# Three hop lengths, three temperature ranges

In a disordered carbon film, electrons hop between localised states. A single-hop model with rough film parameters gives

$$\text{rate}\propto e^{-S},\qquad S=\frac{2R}{\xi}+\frac{W(R)}{kT}.$$

Here $R$ is the hop length, $\xi=1$ nm is the decay length of a state, and $W$ is the average lowest energy step available within $R$. A larger search volume offers a smaller step, so $W\propto 1/R^3$. All hops share the same prefactor.

## Choosing a length

**1. You may keep only one of the three lengths for use from 100 to 400 K. Which one loses least at its worst temperature?**

The 8 nm hop. Follow the dark blue curve to both ends of the range: it keeps about a quarter of the best possible rate at 100 K and about half at 400 K. The light blue curve is almost at zero at the cold end, and the yellow one is nearly there at the hot end.

**2. The yellow curve falls on the right. Does heating slow the 10 nm hop?**

No. Its distance term is fixed and $W/kT$ shrinks, so its own rate rises. The vertical axis divides by the rate at the best length for that same temperature, and this rises faster. The fall is a loss of rank, not of speed.

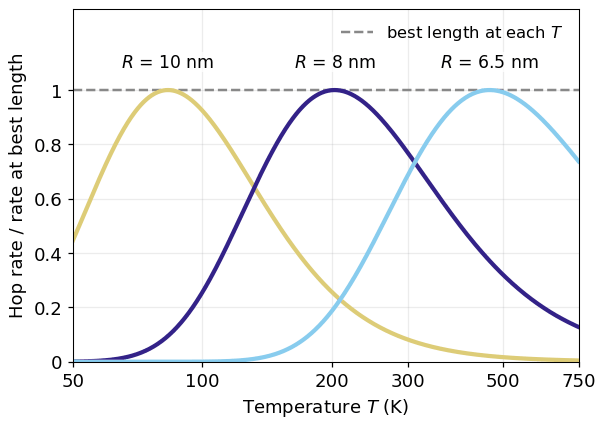

## Getting numbers from the curves

**3. Yellow and light blue cross far below the dashed line, near 210 K. How much more energy does the 6.5 nm hop need than the 10 nm hop?**

Equal heights mean equal $S$. The longer hop pays more for distance, by $2(10-6.5)/1=7$. The shorter hop must therefore pay 7 more for energy:

$$\Delta W=7kT\approx7\times0.0181\ \text{eV}\approx0.13\ \text{eV}.$$

The two hops are equally poor for opposite reasons: one goes too far, the other climbs too high. Look straight up from the crossing to find the compromise that beats both.

**4. The dark blue curve peaks near 200 K. Use this to predict where the 6.5 nm curve peaks.**

At the best length, a slightly longer hop costs as much in distance as it saves in energy:

$$\frac{2}{\xi}=\frac{1}{kT}\left|\frac{dW}{dR}\right|.$$

Since $W\propto R^{-3}$, its slope goes as $R^{-4}$. The left side is constant, so the peak temperature must also follow $R^{-4}$:

$$T\approx200\ \text{K}\times\left(\frac{8}{6.5}\right)^4\approx460\ \text{K}.$$

Check this against the light blue maximum. Shortening the hop by less than a fifth takes more than a doubling of temperature. Read the other way, the best length changes only as $T^{-1/4}$, which is why three similar lengths can share so wide a temperature range.